# Fermi-liquid conductance of the symmetric Anderson dot

At low temperature and bias, the differential conductance of a symmetric Anderson dot falls quadratically from $2e^2/h$. We derive the two coefficients of this fall and express them through two equilibrium quantities, the renormalised level width $\tilde\Delta$ and the Wilson ratio $R$.

## Model and premises

A single spin-degenerate orbital, the dot, is coupled to two non-interacting electrodes $\alpha=\mathrm L,\mathrm R$:

$$
H=\sum_{k\alpha\sigma}\epsilon_k c^\dagger_{k\alpha\sigma}c_{k\alpha\sigma}
+t\sum_{k\alpha\sigma}\left(c^\dagger_{k\alpha\sigma}d_\sigma+d^\dagger_\sigma c_{k\alpha\sigma}\right)
+U\left(n_\uparrow-\tfrac12\right)\left(n_\downarrow-\tfrac12\right). \tag{1}
$$

Here $n_\sigma=d^\dagger_\sigma d_\sigma$, the repulsion is $U\ge0$, and the real hopping $t$ is the same for both electrodes. Multiplying out the last term places the dot level at $\epsilon_d=-U/2$, the particle–hole symmetric point. Energies are measured from the equilibrium chemical potential, and frequencies are given in energy units. We take $e>0$ and abbreviate $\theta=k_BT$ and $v=eV$. The premises are the following.

1. **Wide band.** Each electrode has a constant density of states $N_0$ per spin, in a band symmetric about zero whose width is taken to infinity. Each then adds $-i\Delta/2$ to the retarded self-energy of the dot, where $\Delta=2\pi N_0t^2$ is the half-width of the level at $U=0$.
2. **Symmetric bias.** The electrodes have temperature $T$ and chemical potentials $\mu_{\mathrm L}=v/2$ and $\mu_{\mathrm R}=-v/2$. Their occupations are $f_\alpha(\omega)=f(\omega-\mu_\alpha)$, with $f(\omega)=1/(e^{\omega/\theta}+1)$. The dot is in a steady state at zero magnetic field. The current $I$ is $e$ times the rate of electron transfer from left to right.
3. **Fermi liquid.** The perturbation series in $U$ may be analysed order by order and then summed. The slope of the self-energy and the two-particle vertex are finite and continuous as the frequencies, $T$ and $V$ go to zero. The resulting low-energy expansions may be differentiated term by term.
4. **Low energy.** The scale $E=\max(|\omega|,\theta,|v|)$ is small compared with the width $\tilde\Delta$ defined below. We keep the conductance through order $E^2$.

The retarded Green function of the dot is

$$
G^r(\omega)=\frac{1}{\omega+i\Delta-\Sigma^r(\omega)}, \tag{2}
$$

where $\Sigma^r$ is the self-energy due to the last term of Eq. (1) and depends on $T$ and $V$. We write $A=-\operatorname{Im}G^r/\pi$ for the spectral function and $\eta=-\operatorname{Im}\Sigma^r$ for the damping. The distribution $F(\omega)$ of the dot is defined by $G^<=2\pi iAF$, so that $G^>=-2\pi iA(1-F)$.

## The current

For non-interacting electrodes in a steady state, the Meir–Wingreen formula gives the current entering the dot from electrode $\alpha$. Summed over spin, it reads

$$
I_\alpha=\frac{2e}{h}\,2\pi\Delta\int d\omega\,A(\omega)\left[f_\alpha(\omega)-F(\omega)\right].
$$

Integrals without limits run over the real axis. Charge conservation requires $I=I_{\mathrm L}=-I_{\mathrm R}$, and hence $I=(I_{\mathrm L}-I_{\mathrm R})/2$. Because the couplings are equal, $F$ cancels in this difference:

$$
I=\frac{2e}{h}\int d\omega\,\left[f_{\mathrm L}(\omega)-f_{\mathrm R}(\omega)\right]\mathcal T(\omega),
\qquad \mathcal T=-\Delta\operatorname{Im}G^r. \tag{3}
$$

The task is therefore to find $\mathcal T$ through second order in $\omega$, $\theta$ and $v$.

## The real part of the self-energy

Consider the transformation $d_\sigma\to d^\dagger_\sigma$, $c_{k\alpha\sigma}\to-c^\dagger_{\bar k\bar\alpha\sigma}$, where $\epsilon_{\bar k}=-\epsilon_k$ and $\bar\alpha$ is the opposite electrode. It leaves Eq. (1) unchanged. It also preserves the occupations of the electrodes, since $1-f_{\mathrm R}(-\omega)=f_{\mathrm L}(\omega)$ for symmetric bias. The steady state is thus invariant, which gives $G^r(\omega)=-G^r(-\omega)^*$ and, by Eq. (2),

$$
\Sigma^r(\omega)=-\Sigma^r(-\omega)^*.
$$

The real part of $\Sigma^r$ is odd in $\omega$ at every $T$ and $V$. It vanishes at $\omega=0$, so neither temperature nor bias shifts the resonance. With premise 3,

$$
\omega-\operatorname{Re}\Sigma^r=\frac{\omega}{z}+o(E),
\qquad
\frac1z=1-\left.\frac{\partial\operatorname{Re}\Sigma^r}{\partial\omega}\right|_{\omega=T=V=0}. \tag{4}
$$

This defines the quasiparticle weight $z$. The renormalised width is $\tilde\Delta=z\Delta$.

## The damping

### Reduction to a phase-space integral

In the Keldysh formalism $2\eta=i(\Sigma^>-\Sigma^<)$. In a diagram for $\Sigma^>$ or $\Sigma^<$, the two external vertices lie on opposite branches of the time contour. The lines joining the branches form a cut, and each carries a factor $G^>$ or $G^<$.

Conservation of particle number makes the number of cut lines odd, $2m+1$, and one-particle irreducibility excludes $m=0$. Energy conservation leaves $2m$ integrations, which the factors $F$ and $1-F$ confine to windows of width of order $E$. Such a cut is therefore of order $E^{2m}$. It follows that $\Sigma^>$, $\Sigma^<$ and $\eta$ are of order $E^2$, and that their leading terms come from cuts through three lines.

Since the phase space already supplies $E^2$, the other factors may be taken at lowest order.

- By Eqs. (2) and (4), each spectral function becomes $A=\rho$, with $\rho\equiv1/(\pi\Delta)$.
- The Keldysh equation $G^<=|G^r|^2\left[i\Delta(f_{\mathrm L}+f_{\mathrm R})+\Sigma^<\right]$, together with $\pi A=|G^r|^2(\Delta+\eta)$, gives $F=\bar f+O(E^2)$, where $\bar f=(f_{\mathrm L}+f_{\mathrm R})/2$.
- The parts of the diagram on the two sides of the cut sum to the full vertex $\Gamma_{\sigma\sigma'}$ at zero frequencies and $T=V=0$. Antisymmetry under exchange of two identical fermions makes $\Gamma_{\sigma\sigma}=0$ there. The remaining real amplitude is $\Gamma\equiv\Gamma_{\uparrow\downarrow}$, normalised so that it equals $U$ in first order.

The damping thus takes the golden-rule form with $\Gamma$ as the matrix element:

$$
2\eta=2\pi\Gamma^2\rho^3J(\omega), \tag{5}
$$

$$
J(\omega)=\iint d\epsilon_1\,d\epsilon_2\left[(1-\bar f_1)(1-\bar f_2)\bar f_3+\bar f_1\bar f_2(1-\bar f_3)\right].
$$

Here $\bar f_j=\bar f(\epsilon_j)$ and $\epsilon_3=\epsilon_1+\epsilon_2-\omega$. The first term describes an electron that scatters and creates a particle–hole pair of opposite spin. The second describes the reverse process.

### The integral in equilibrium

At $V=0$ we have $\bar f=f$; call the integral $J_0$. Put $y=\omega-\epsilon_1$ and introduce the Bose function $b(y)=1/(e^{y/\theta}-1)$. The identity

$$
f(\epsilon)\left[1-f(\epsilon-y)\right]=b(y)\left[f(\epsilon-y)-f(\epsilon)\right]
$$

and the integral $\int d\epsilon\,[f(\epsilon-y)-f(\epsilon)]=y$ give

$$
\int d\epsilon\,f(\epsilon)\left[1-f(\epsilon-y)\right]=y\,b(y),
\qquad
\int d\epsilon\,\left[1-f(\epsilon)\right]f(\epsilon-y)=y\left[1+b(y)\right].
$$

These are the $\epsilon_2$ integrals of the second and first terms of $J_0$. Multiplying them by $f(\omega-y)$ and $1-f(\omega-y)$ respectively, and adding, we find

$$
J_0(\omega)=\int dy\,y\left[b(y)+f(y-\omega)\right].
$$

At $\omega=0$ the bracket equals $1/\sinh(y/\theta)$, and the integral is $\pi^2\theta^2/2$. The derivative is $dJ_0/d\omega=\int dy\,y\,[-f'(y-\omega)]=\omega$, because $-f'$ is even and has unit area. Hence

$$
J_0(\omega)=\tfrac12\left(\omega^2+\pi^2\theta^2\right). \tag{6}
$$

### The integral at finite bias

Each of the three factors $\bar f$ or $1-\bar f$ is an average over the two electrodes. Thus $J$ is the average of eight integrals, in which the three lines have chemical potentials $\mu_1,\mu_2,\mu_3$, each equal to $\pm v/2$. Shifting every $\epsilon_j$ by its own $\mu_j$ turns such an integral into $J_0(\omega-\mu_1-\mu_2+\mu_3)$.

The three signs are independent, so $\mu_1+\mu_2-\mu_3$ has mean zero and mean square $3(v/2)^2$. Equation (6) then gives

$$
J(\omega)=\tfrac12\left(\omega^2+\pi^2\theta^2+\tfrac34v^2\right).
$$

We insert this in Eq. (5) and define the dimensionless interaction $u=z\rho\Gamma$. Since $\pi\Gamma^2\rho^3/\Delta=\Gamma^2\rho^2/\Delta^2=u^2/\tilde\Delta^2$, the result is

$$
\frac{\eta}{\Delta}=\frac{u^2}{2\tilde\Delta^2}\left(\omega^2+\pi^2\theta^2+\tfrac34v^2\right)+o(E^2). \tag{7}
$$

## The vertex and the Wilson ratio

To relate $u$ to thermodynamics, set $T=V=0$ and add small level shifts $\sum_\sigma\xi_\sigma n_\sigma$ to Eq. (1). On the imaginary frequency axis, a bare line is

$$
G_{0\sigma}(i\nu)=\frac{1}{i\nu-\xi_\sigma+i\Delta\operatorname{sgn}\nu}.
$$

For $\nu\ne0$, both $\partial G_{0\sigma}/\partial\xi_\sigma$ and $i\,\partial G_{0\sigma}/\partial\nu$ equal $G_{0\sigma}^2$. At $\xi_\sigma=0$ the function jumps by $-2i/\Delta=-2\pi i\rho$ across $\nu=0$. The frequency derivative therefore contains a delta function, which has to be subtracted:

$$
\frac{\partial G_{0\sigma}}{\partial\xi_\sigma}=i\frac{\partial G_{0\sigma}}{\partial\nu}-2\pi\rho\,\delta(\nu). \tag{8}
$$

Apply Eq. (8) to every line of spin $\sigma'$ in the diagrams for $\Sigma_\sigma$. Around a closed loop, the frequency derivatives add to a total derivative with respect to the loop frequency, whose integral vanishes. Along the open line, which has spin $\sigma$, they add to the derivative with respect to the external frequency.

Each delta function opens one line at zero frequency. A chain of self-energy insertions counts as a single line here, because $\Sigma(0)=0$ gives it the same jump as $G_0$. Opening a line in all possible ways generates the full vertex, and the integration measure $d\nu/2\pi$ leaves the factor $-\rho$. We obtain the Ward identity

$$
\frac{\partial\Sigma_\sigma}{\partial\xi_{\sigma'}}=\delta_{\sigma\sigma'}\,i\frac{\partial\Sigma_\sigma}{\partial\nu}-\rho\,\Gamma_{\sigma\sigma'}
\qquad(\nu\to0).
$$

By Eq. (4), $\Sigma(i\nu)=(1-1/z)\,i\nu$ to first order, so $i\,\partial\Sigma/\partial\nu=1/z-1$. With $\bar\sigma$ the opposite spin, the effective level position to first order in the shifts is

$$
\xi_\sigma+\Sigma_\sigma(0)=\frac{\xi_\sigma}{z}-\rho\Gamma\,\xi_{\bar\sigma}=\frac{\xi_\sigma-u\,\xi_{\bar\sigma}}{z}.
$$

For a Fermi-liquid ground state in a wide band, the Friedel sum rule states that

$$
\langle n_\sigma\rangle=\frac12-\frac1\pi\arctan\frac{\xi_\sigma+\Sigma_\sigma(0)}{\Delta}.
$$

Linearising it gives

$$
\delta\langle n_\sigma\rangle=-\frac{\xi_\sigma-u\,\xi_{\bar\sigma}}{\pi\tilde\Delta}. \tag{9}
$$

A magnetic field $B$ acting on the dot corresponds to $\xi_\uparrow=-\xi_\downarrow=-g\mu_BB/2$, where $\uparrow$ labels the state whose moment is along the field. The induced moment is $g\mu_B\langle n_\uparrow-n_\downarrow\rangle/2\equiv\chi_sB$. A common shift $\xi$ changes the total occupation by $-\chi_c\xi$. Equation (9) yields

$$
\chi_s=\frac{(g\mu_B)^2}{2}\,\frac{1+u}{\pi\tilde\Delta},
\qquad
\chi_c=\frac{2(1-u)}{\pi\tilde\Delta}. \tag{10}
$$

By Eqs. (2) and (4), the low-energy propagator is $z/(\omega+i\tilde\Delta)$. It describes a quasiparticle resonance with density of states $1/(\pi\tilde\Delta)$ per spin at the Fermi level. The Fermi-liquid form of Sommerfeld's law then gives the impurity heat capacity $\gamma T$, with $\gamma=2\pi k_B^2/(3\tilde\Delta)$. The Wilson ratio, normalised to unity at $U=0$, is

$$
R\equiv\frac{4\pi^2k_B^2}{3(g\mu_B)^2}\,\frac{\chi_s}{\gamma}=1+u. \tag{11}
$$

Thus $\gamma$ fixes $\tilde\Delta$, and the amplitude in Eq. (7) is $u=R-1$.

## The conductance

Inserting Eq. (4) in Eq. (2) and expanding through second order gives

$$
\mathcal T=\frac{\Delta(\Delta+\eta)}{(\omega/z)^2+(\Delta+\eta)^2}
=1-\frac{\omega^2}{\tilde\Delta^2}-\frac{\eta}{\Delta}+o(E^2).
$$

The real part enters squared, so the remainder in Eq. (4) does not contribute at order $E^2$. With Eq. (7),

$$
\mathcal T=1-\left(1+\frac{u^2}{2}\right)\frac{\omega^2}{\tilde\Delta^2}
-\frac{u^2}{2}\,\frac{\pi^2\theta^2+\tfrac34v^2}{\tilde\Delta^2}+o(E^2). \tag{12}
$$

Equation (3) requires two moments of the bias window. Write the window as

$$
f_{\mathrm L}-f_{\mathrm R}=\int_{-v/2}^{v/2}d\mu\,\left[-f'(\omega-\mu)\right].
$$

The function $-f'(\omega-\mu)$ has unit area, mean $\mu$ and variance $\pi^2\theta^2/3$. Integrating first over $\omega$ and then over $\mu$ gives

$$
\int d\omega\,(f_{\mathrm L}-f_{\mathrm R})=v,
\qquad
\int d\omega\,\omega^2(f_{\mathrm L}-f_{\mathrm R})=v\left(\frac{v^2}{12}+\frac{\pi^2\theta^2}{3}\right).
$$

In the integral of Eq. (12) over the window, the coefficients of $-v\,\pi^2\theta^2/\tilde\Delta^2$ and of $-v^3/\tilde\Delta^2$ are, respectively,

$$
\frac13\left(1+\frac{u^2}{2}\right)+\frac{u^2}{2}=\frac{1+2u^2}{3},
\qquad
\frac1{12}\left(1+\frac{u^2}{2}\right)+\frac{3u^2}{8}=\frac{1+5u^2}{12}.
$$

The current is therefore

$$
I=\frac{2e^2}{h}V\left[1-\frac{1+2u^2}{3}\left(\frac{\pi\theta}{\tilde\Delta}\right)^2-\frac{1+5u^2}{12}\left(\frac{v}{\tilde\Delta}\right)^2+\dots\right]. \tag{13}
$$

This expression includes the bias dependence of $\mathcal T$ as well as that of the window. Differentiation multiplies the cubic term by three. With Eq. (11) we reach the result

$$
\boxed{\;\frac{dI}{dV}=\frac{2e^2}{h}\left[1-\frac{1+2(R-1)^2}{3}\left(\frac{\pi k_BT}{\tilde\Delta}\right)^2-\frac{1+5(R-1)^2}{4}\left(\frac{eV}{\tilde\Delta}\right)^2+\dots\right]\;} \tag{14}
$$

It holds for the particle–hole symmetric Fermi liquid of Eq. (1), with a wide band, equal couplings, symmetric bias and zero field, when $k_BT$ and $|eV|$ are small compared with $\tilde\Delta$.

At $U=0$ and $T=0$, Eq. (3) can be integrated without expansion. There $\mathcal T=\Delta^2/(\omega^2+\Delta^2)$, so $I=(4e\Delta/h)\arctan(v/2\Delta)$ and $dI/dV=(2e^2/h)/(1+v^2/4\Delta^2)$. The expansion of this function reproduces Eq. (14) with $R=1$ and $\tilde\Delta=\Delta$.

The conductance peak sharpens as the Wilson ratio grows: at a given $eV/\tilde\Delta$, the damping makes the fall from $2e^2/h$ six times as large for $R=2$ as for $R=1$. The figure shows Eq. (14) at $T=0$ against $eV/\tilde\Delta$ for $R=1$, $3/2$ and $2$, together with the exact result for $U=0$. Over the range plotted, $|eV|\le\tilde\Delta/4$, the exact curve can hardly be told from the parabola for $R=1$.

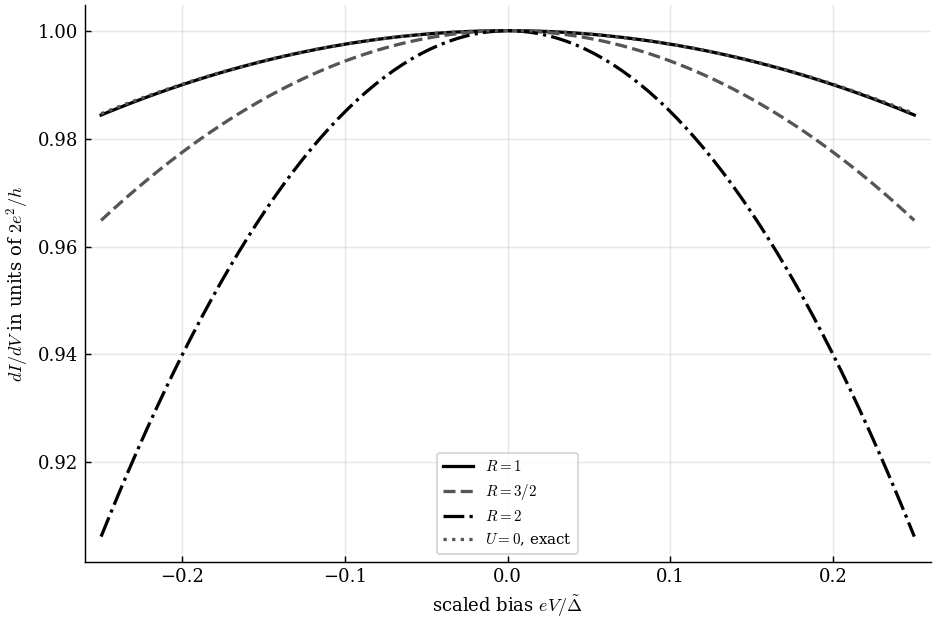

## The local-moment limit

We define the Kondo temperature through the zero-temperature susceptibility, $\chi_s=(g\mu_B)^2/(4k_BT_K)$. Equations (10) and (11) then give $\tilde\Delta=2Rk_BT_K/\pi$, and Eq. (14) becomes

$$
\frac{dI}{dV}=\frac{2e^2}{h}\left[1-c_T\left(\frac{T}{T_K}\right)^2-c_V\left(\frac{eV}{k_BT_K}\right)^2+\dots\right], \tag{15}
$$

$$
c_T=\frac{\pi^4\left[1+2(R-1)^2\right]}{12R^2},
\qquad
c_V=\frac{\pi^2\left[1+5(R-1)^2\right]}{16R^2}.
$$

Rescaling $T_K$ multiplies both coefficients by the same factor. Their ratio is therefore independent of that convention:

$$
\frac{c_V}{c_T}=\frac{3}{4\pi^2}\,\frac{1+5(R-1)^2}{1+2(R-1)^2}. \tag{16}
$$

The local-moment, or Kondo, limit is the one in which the dot charge is frozen at one electron while its spin remains polarisable, so that $\chi_c/\chi_s\to0$. By Eq. (10) this ratio is proportional to $(1-u)/(1+u)$. The limit thus means $u=1$, $R=2$ and $\tilde\Delta=4k_BT_K/\pi$, and

$$
c_T=\frac{\pi^4}{16},\qquad c_V=\frac{3\pi^2}{32},\qquad \frac{c_V}{c_T}=\frac{3}{2\pi^2}. \tag{17}
$$

Numerically, $c_T$ = 6.09, $c_V$ = 0.925 and $c_V/c_T$ = 0.152. The ratio is twice its value at $R=1$. The terms in $u^2$, which come from the damping, supply $2/3$ of $c_T$ and $5/6$ of $c_V$ in this limit.

## Illustration: a model of a Co atom between Cu electrodes

We represent a cobalt atom bridging two copper electrodes by Eq. (1), assuming a single spin-degenerate orbital at the symmetric point with equal couplings to the two sides. We further assume the local-moment limit, $R$ = 2, and a Kondo temperature $T_K$ = 100 K. The numbers that follow belong to this model.

The renormalised width is $\tilde\Delta$ = 11.0 meV. Take a temperature of 4 K and a bias of 2 mV. The expansion parameters in Eq. (14) are then $\pi k_BT/\tilde\Delta$ = 0.0987 and $eV/\tilde\Delta$ = 0.182, both below $1/5$.

The temperature term lowers the conductance by 0.974 % of $2e^2/h$, and the bias term lowers it by 4.98 %. Through second order, the differential conductance is therefore 0.940 times $2e^2/h$, or 7.29 × 10⁻⁵ S. Equation (13) gives a current of 151 nA.

By Eq. (17), the two reductions are equal when $|eV|=\pi\sqrt{2/3}\,k_BT$, a condition from which $T_K$ has cancelled. At 4 K this bias is 0.884 mV.